# Minimum time to reoxidize Si(110)-H in still water

## Problem

A hydrogen-terminated Si(110) wafer is immersed in still water with 100 ppb of dissolved oxygen by mass, where 1 ppb is 1 ng of O₂ per gram of solution. Find the shortest time in which oxygen transport permits the first oxide layer to form,

1. in still, deep water;
2. in stirred water, with a steady linear concentration profile across a boundary layer of assumed thickness $\delta$ = 0.1 mm.

**Data.** The O₂ molecular mass is $m$ = 32 amu. The model uses an assumed lattice parameter $a$ = 0.54 nm, solution density $\rho$ = 1 g/cm³ and oxygen diffusivity $D$ = 2 × 10⁻⁵ cm²/s.

**Premises.** The surface is flat, and $D$ is constant. In part 1 the water fills a half-space and starts with uniform oxygen concentration $c$. The first oxide layer has one oxygen atom in each Si–Si bond that touches a top-layer silicon atom. All this oxygen comes from dissolved O₂.

## Solution

### Oxygen demand and concentration

The surface cell of the unreconstructed (110) plane measures $a$ by $a/\sqrt2$ and holds two top-layer atoms. Each atom has two in-plane bonds, each shared with another top-layer atom, and one bond downward. That makes two distinct bonds per atom, which take two oxygen atoms, or one O₂. Hence

$$N=\frac{2}{a\cdot a/\sqrt2}=\frac{2\sqrt2}{a^2}$$

$N$ = 2√2/(0.54 nm)² = 9.70 × 10¹⁴ cm⁻².

With $w$ the oxygen mass fraction, the number concentration is $c=w\rho/m$:

$c$ = (100 ng/g)(1 g/cm³)/(5.31 × 10⁻²³ g) = 1.88 × 10¹⁵ cm⁻³.

### 1. Still water

Let $C(x,t)$ be the concentration at distance $x$ from the wafer, and let $\theta=c-C$ be the deficit. It obeys $\partial_t\theta=D\,\partial_x^2\theta$, starts at zero and vanishes far away. Its Laplace transform in time is therefore

$$\hat\theta(x,s)=\hat\theta(0,s)\,e^{-x\sqrt{s/D}}.$$

The flux into the surface is $D\,\partial_xC=-D\,\partial_x\theta$ at $x=0$, with transform $\sqrt{Ds}\,\hat\theta(0,s)$. Dividing by $s$ gives the transform of the accumulated uptake $Q$ per area. Since $1/\sqrt s$ is the transform of $1/\sqrt{\pi t}$,

$$Q(t)=\sqrt{\frac D\pi}\int_0^t\frac{c-C(0,\tau)}{\sqrt{t-\tau}}\,d\tau .$$

A concentration cannot be negative, so $c-C(0,\tau)\le c$ and

$$Q(t)\le 2c\sqrt{\frac{Dt}{\pi}} .$$

Equality holds for a perfectly absorbing surface, $C(0,\tau)=0$. Setting this largest uptake equal to $N$ gives

$$t_{\min}=\frac{\pi N^2}{4Dc^2}.$$

$t_{\min}$ = π(9.70 × 10¹⁴ cm⁻²)² / [4(2 × 10⁻⁵ cm²/s)(1.88 × 10¹⁵ cm⁻³)²] = **1.04 × 10⁴ s**.

### 2. Stirred water

The linear profile carries the flux $D[c-C(0,t)]/\delta\le Dc/\delta$. Supplying $N$ molecules per area therefore takes at least

$$t_\delta=\frac{N\delta}{Dc}.$$

$t_\delta$ = (9.70 × 10¹⁴ cm⁻²)(0.0100 cm) / [(2 × 10⁻⁵ cm²/s)(1.88 × 10¹⁵ cm⁻³)] = **258 s**.

### Consequence

Halving the dissolved oxygen quadruples the minimum time in still water, because $t_{\min}\propto c^{-2}$. It doubles the minimum time across a boundary layer of fixed thickness, because $t_\delta\propto c^{-1}$.

Both minimum times fall along straight lines on logarithmic axes, the still-water line twice as steeply, so the gap between them narrows as the oxygen content rises. The lines are $t_{\min}$ and $t_\delta$ against the dissolved oxygen content, with $D$ = 2 × 10⁻⁵ cm²/s, $\delta$ = 0.1 mm, $a$ = 0.54 nm and $\rho$ = 1 g/cm³ held fixed.

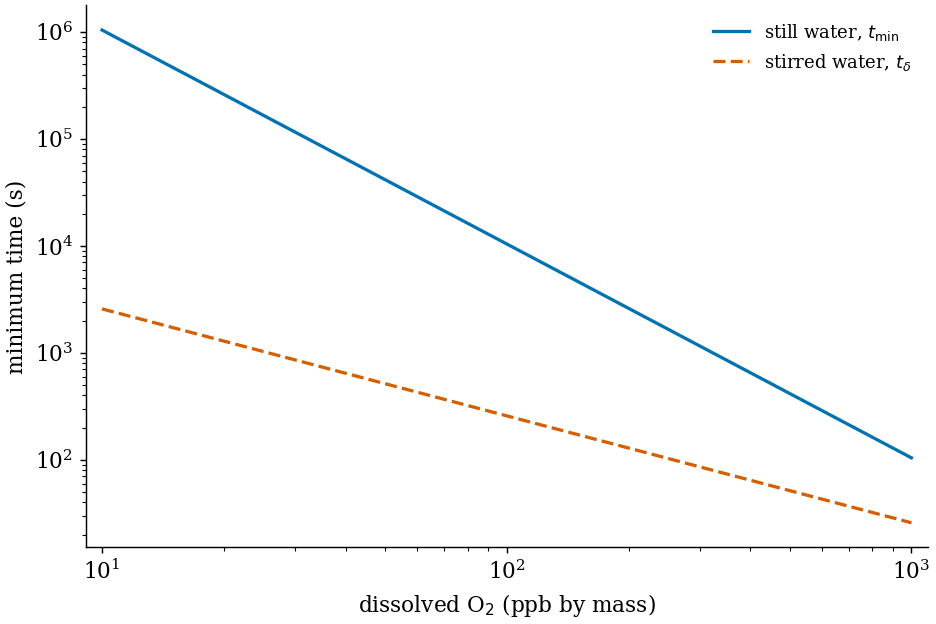

